# Film left on a fully wetted wafer by a confined meniscus: limits and scaling

## Premises and groups

I take a wafer that moves at speed $V$ below a stationary, parallel hood at gap $H$. The liquid has viscosity $\eta$, surface tension $\gamma$ and density $\rho$. It meets the hood at the angle $\theta_t$, measured through the liquid, and wets the wafer completely. The problem is two-dimensional and steady, and the meniscus stands still relative to the hood. The hood supplies the liquid pressure that this requires. The gas exerts no shear, and $\gamma$ is uniform. I want the thickness $h$ of the flat film that the wafer carries away.

The quantities $h,H,V,\eta,\gamma,\rho,g$ contain three independent dimensions, so they form four groups. The angle is a further pure number:

$$\frac hH=\Phi(\mathrm{Ca},\mathrm{Bo},\mathrm{We},\theta_t),\qquad \mathrm{Ca}=\frac{\eta V}{\gamma},\quad \mathrm{Bo}=\frac{\rho gH^2}{\gamma},\quad \mathrm{We}=\frac{\rho V^2H}{\gamma}.$$

The base regime is $\mathrm{Ca},\mathrm{Bo},\mathrm{We}\to0$ at fixed $\theta_t<180^\circ$.

A balance gives the exponent. Let the film join the meniscus over a length $\ell$, and let $\kappa$ be the meniscus curvature at the wafer. Viscous drag against capillary suction gives $\eta V/h^2\sim\gamma\kappa/\ell$. Matching the curvature gives $h/\ell^2\sim\kappa$. Eliminating $\ell$, I find $h\sim\kappa^{-1}\mathrm{Ca}^{2/3}$. Two things remain: the prefactor and $\kappa$.

## The prefactor

Let $x$ point from the film towards the liquid under the hood, and let $Y(x)$ be the local thickness. For small slopes the liquid pressure is the gas pressure minus $\gamma Y''$. With no slip at the wafer and no shear at the free surface, the velocity towards the film is

$$U=V+\frac{\gamma Y'''}{\eta}\left(\frac{y^2}{2}-Yy\right).$$

Its integral over the thickness equals the flux $Vh$ of the flat film:

$$VY-\frac{\gamma}{3\eta}Y^3Y'''=Vh .$$

I set $Y=hF(\xi)$ and $x=\ell\xi$ with $\ell=h(3\mathrm{Ca})^{-1/3}$. This leaves

$$F^3F'''=F-1 .$$

Near the flat film, $F-1\propto e^{\lambda\xi}$ with $\lambda^3=1$. Decay towards $\xi\to-\infty$ selects $\lambda=1$. The amplitude is a shift of $\xi$, so I may start from

$$F=1+s-\tfrac37s^2+\tfrac{30}{91}s^3+\dots,\qquad s=e^{\xi}.$$

I start at $\xi=-4$ and advance to $\xi=8$ by Taylor steps through the ninth derivative. For the remaining integral of $F'''$ I replace $F$ by its local parabola. The second derivative tends to $c=$ 0.643. Beginning the parabolic tail at $\xi=6$ instead changes $c$ by less than one part in a thousand.

Matching $h\,c/\ell^2=\kappa$ gives

$$h=\frac{K\,\mathrm{Ca}^{2/3}}{\kappa},\qquad K=3^{2/3}c,$$

with $K=$ 1.34.

## The curvature, with gravity kept

Let $\varphi$ be the inclination of the static interface. It runs from $0$ at the wafer to $\pi-\theta_t$ at the hood. Hydrostatics makes the curvature at height $y$ equal to $\kappa+\rho gy/\gamma$. Since curvature times $dy$ equals $\sin\varphi\,d\varphi$, integration across the gap gives

$$\kappa H+\frac{\mathrm{Bo}}2=1+\cos\theta_t .$$

For $\mathrm{Bo}\to0$ the interface is a circular arc of radius $H/(1+\cos\theta_t)$, and the base result is

$$\boxed{h_0=\frac{K\,H\,\mathrm{Ca}^{2/3}}{1+\cos\theta_t}}$$

Thus $h_0$ is proportional to $H$, to $(\eta V)^{2/3}$ and to $\gamma^{-2/3}$.

## Gap: small and large $H$

With the gravity term in the static curvature,

$$h=\frac{h_0}{1-(H/H_*)^2},\qquad H_*=2\sqrt{\frac{\gamma}{\rho g}}\cos\frac{\theta_t}{2}.$$

For $H\ll H_*$ the leading relative correction is $+(H/H_*)^2=\mathrm{Bo}/[2(1+\cos\theta_t)]$. Gravity lowers the curvature at the wafer, so it thickens the film.

As $H$ approaches $H_*$, I must also check gravity inside the joining region. Its pressure gradient relative to the capillary one is

$$\frac{\rho g\ell^2}{\gamma}=\frac{c^2(3\mathrm{Ca})^{2/3}\,\mathrm{Bo}}{(1+\cos\theta_t-\mathrm{Bo}/2)^2}.$$

This ratio reaches one when $1+\cos\theta_t-\mathrm{Bo}/2=c(3\mathrm{Ca})^{1/3}\mathrm{Bo}^{1/2}$. At that point the formula gives

$$h=(3\mathrm{Ca})^{1/3}\sqrt{\gamma/(\rho g)} .$$

The capillary length has replaced the gap, and the exponent of $\mathrm{Ca}$ has changed from $2/3$ to $1/3$. This is the crossover scale at which the divergence at $H_*$ loses its premise. For $H\ge H_*$ the static curvature at the wafer is no longer positive, whereas the joining profile needs $c>0$. The capillary matching then has no solution.

## Angle: small $\theta_t$ and $\theta_t$ near $180^\circ$

For small angles, in radians,

$$h_0=\frac K2H\,\mathrm{Ca}^{2/3}\left(1+\frac{\theta_t^2}{4}+\dots\right).$$

The dependence starts at second order, because the hood angle enters through a cosine.

At the other end I write $\theta_t=\pi-\delta$ and obtain

$$h_0=K H\,\mathrm{Ca}^{2/3}\left(\frac{2}{\delta^2}+\frac16+\dots\right).$$

The meniscus flattens and its suction fades. Gravity removes the static curvature at the wafer when $1-\cos\delta=\mathrm{Bo}/2$, that is, at $\delta\simeq\mathrm{Bo}^{1/2}$ for small $\mathrm{Bo}$. The finite film thickness sets a second limit, which I derive next.

## Capillary number: slow scan

Far up the meniscus, $F$ approaches the parabola $\tfrac c2(\xi-\xi_m)^2+b$. The height $b$ of its vertex follows from

$$cb=\lim_{\xi\to\infty}\left(FF''-\tfrac12F'^2\right),\qquad \left(FF''-\tfrac12F'^2\right)'=FF'''=\frac1F-\frac1{F^2}.$$

I evaluate the bracket at $\xi=8$, add the tail with the same local parabola, and get $b=$ 2.9.

The static arc is therefore tangent to the height $bh$, not to the wafer surface. Replacing $H$ by $H-bh$ in the arc condition gives $h=h_0(1-bh/H)$, hence

$$h=\frac{h_0}{1+bh_0/H}=h_0\left(1-\frac{bK\,\mathrm{Ca}^{2/3}}{1+\cos\theta_t}+\dots\right).$$

This is the displacement part of the correction. The small-slope equation also omits terms of relative size $Y'^2=(3\mathrm{Ca})^{2/3}F'^2$. They have the same power of $\mathrm{Ca}$, so the displacement part alone does not fix the full coefficient at this order. I use it as a scale for the crossover and leave $h_0$ uncorrected in the numbers.

The displacement part reaches one tenth at

$$\mathrm{Ca}_{10}=\left(\frac{1+\cos\theta_t}{10\,bK}\right)^{3/2}.$$

Near $180^\circ$ the displacement parameter $bh_0/H$ reaches one when $1-\cos\delta=bK\,\mathrm{Ca}^{2/3}$.

## Capillary number: fast scan

For the opposite limit I use the filled gap. Let $p'$ be the pressure gradient in the direction of wafer motion. For parallel viscous flow between the two walls, conservation of flux gives

$$\frac hH=\frac12-\frac{H^2p'}{12\eta V}=\frac12-\frac{G}{12\,\mathrm{Ca}},\qquad G=\frac{H^3p'}{\gamma}\frac1H=\frac{H^2p'}{\gamma}.$$

Here $p'$ is a force per volume, so $G$ is a pure number. If $G$ is held fixed while $\mathrm{Ca}$ grows, the film tends to half the gap, with the leading correction $-G/(12\,\mathrm{Ca})$. The limit assumes that the flow stays steady and viscous.

The slow law and this plateau intersect at

$$\mathrm{Ca}_\times=\left(\frac{1+\cos\theta_t}{2K}\right)^{3/2}.$$

The same balance tells me what the hood must do in the slow regime. There $h\ll H$, so $p'\simeq6\eta V/H^2$: the pressure has to rise towards the meniscus to return most of the dragged liquid. Over a length $H$ this changes the pressure by a fraction $6\,\mathrm{Ca}/(1+\cos\theta_t)$ of the capillary pressure. As $\mathrm{Ca}\to0$ this fraction falls faster than the $\mathrm{Ca}^{2/3}$ terms.

## Inertia

In the joining region the inertial term is of order $\rho V^2/\ell$ and the viscous term of order $\eta V/h^2$. With $h=c(3\mathrm{Ca})^{2/3}/\kappa$, their ratio is

$$\frac{\rho Vh^2}{\eta\ell}=\frac{3c\,\rho V^2}{\gamma\kappa}=\frac{3c\,\mathrm{We}}{1+\cos\theta_t}.$$

The viscosity cancels, because a less viscous liquid also leaves a thinner film. The ratio reaches one at

$$V_i=\sqrt{\frac{\gamma(1+\cos\theta_t)}{3c\,\rho H}} .$$

For $V\ll V_i$ the inertial correction is of relative order $(V/V_i)^2$. For $V\gg V_i$ the viscous joining equation has lost its premise. At fixed $V$ the same condition reads $H_i=\gamma(1+\cos\theta_t)/(3c\rho V^2)$.

## Numbers for the decalin-type model liquid

The conditions are $H=$ 100 µm, $V=$ 5 mm/s, $\theta_t=$ 20° and $g=$ 9.81 m/s². For the liquid I assume a viscosity of 0.003 Pa s, a surface tension of 0.03 N/m and a density of 900 kg/m³. The results belong to this model liquid.

The capillary number is 5.00 × 10⁻⁴, and the static arc has radius 51.6 µm. The film thickness is

$h_0=$ **434 nm**.

The joining length $\ell$ is 3.79 µm. The capillary pressure is 582 Pa, and the pressure gradient required under the hood is 8.92 Pa/mm.

| Relative size of what the base law omits | Value |
|---|---|
| displacement, $bh_0/H$ | 0.0126 |
| slope scale, $(3\mathrm{Ca})^{2/3}$ | 0.0131 |
| viscous pressure change over a length $H$ | 0.00155 |
| gravity in the static arc | 7.59 × 10⁻⁴ |
| inertia in the joining region | 7.46 × 10⁻⁵ |

Each entry is below one fiftieth. The two largest scale as $\mathrm{Ca}^{2/3}$, so in this setting the scan speed controls the leading departure from the base law.

| Crossover, other parameters held fixed | Location |
|---|---|
| displacement part equals one tenth | $V=$ 112 mm/s |
| inertia ratio equals one | $V_i=$ 579 mm/s |
| slow law meets the half-gap plateau | $V=$ 6170 mm/s |
| static curvature at the wafer vanishes | $H_*=$ 3.63 mm |
| inertia ratio equals one | $H_i=$ 1340 mm |
| displacement parameter equals one | $\theta_t=$ 167° |
| gravity cancels the curvature at the wafer | $\theta_t=$ 177° |

Three orderings follow. As the speed rises, the displacement part reaches one tenth first and inertia enters next. Both come before the intersection with the half-gap plateau, so for this liquid and gap the slow law loses its viscous premise before it would meet the plateau. As the gap widens, gravity enters before inertia. As the hood angle rises towards $180^\circ$, the finite film thickness enters before gravity.

The ordering of the crossovers in speed is drawn here for the model liquid, with the slow law $h_0$ and the half-gap plateau plotted against $V$ at $H=$ 100 µm and $\theta_t=$ 20°. The displacement mark and then $V_i$ are passed well before the two lines meet at $h=$ 50 µm. Beyond $V_i$ the line for $h_0$ is only an extrapolation, because the viscous joining equation has lost its premise there.

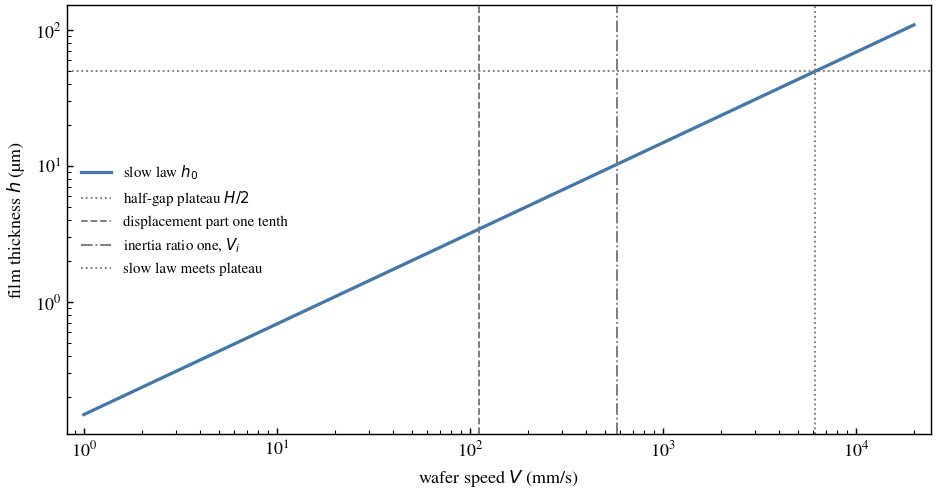

Within the base regime, doubling the speed multiplies the film thickness by $2^{2/3}=$ 1.59, while halving the gap halves it. Lowering the hood angle from 20° to zero thins the film by the factor $\cos^2(\theta_t/2)=$ 0.970. To keep the thickness fixed when the speed doubles, I would have to reduce the gap by the factor $2^{-2/3}=$ 0.630.